# Choosing the density to subtract from a silicon d potential

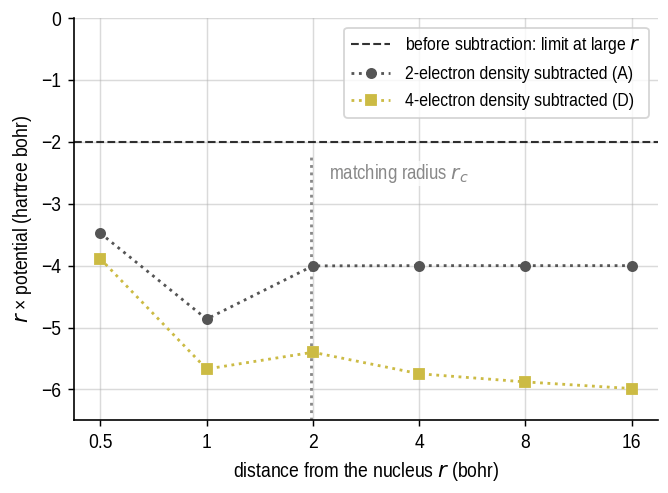

**The need.** A pseudopotential replaces the silicon nucleus and its core electrons by a smooth potential acting on the four valence electrons. You need one for d electrons that acts as a core of charge +4 from 4 bohr outward, and that reproduces the 3d level of the atom it was made in to within 0.1 eV.

The neutral atom has no bound 3d level in this calculation (density-functional theory, local density approximation), so the d potential is made in a doubly charged ion with two valence electrons. It still contains their repulsion, which must be taken out. Which density do you subtract: that of the ion's two electrons, or that of the neutral atom's four?

**The law.** Far from the nucleus, $N$ electrons repel like a point charge, with potential $N/r$ in atomic units. Multiplying by $r$ turns each such tail into a level you can read. The dashed line is the starting level, set by the ion's charge $q=2$. Subtracting $N$ electrons lowers it, so that

$$rV \to -(q+N).$$

A usable potential needs $q+N=Z_v$, where $Z_v$ is the number of valence electrons of the neutral atom.

**The choice.** Look to the right of the matching radius, beyond which the pseudo-orbitals equal the true ones. Only one series settles at the level required for silicon, and it is already there at 4 bohr. Subtract that density.

To see what the other choice costs, read the vertical gap between the two series at 8 bohr, divide by 8, and multiply by 27.2 eV per hartree. You should find a little over 6 eV. Because the gap stays nearly constant, doubling the distance only about halves this error. In crystalline silicon, where the nearest neighbour is about 4.4 bohr away, it would reach well past the neighbouring atoms.

**The margin.** With the two-electron density, the ion's 3d level comes out 0.02 eV too low, which leaves 0.08 eV of the tolerance unused. With the four-electron density it is 16.7 eV too low.

The tail checks the number of electrons, not their arrangement. A two-electron density built from s and p orbitals left in their neutral-atom shape has the correct limit, yet it misplaces the level by 1 eV. So test both the tail and the level.

**Your turn.** Aluminium has three valence electrons. Suppose its d potential is made in a singly charged ion. How many electrons should you subtract, and what does using the neutral atom's density cost at 8 bohr?

*Answer.* $N=3-1=2$. The neutral density would give a limit of $-4$ instead of $-3$. One excess unit of charge at 8 bohr amounts to $1/8$ hartree, or about 3.4 eV, if the tail has reached its limit there.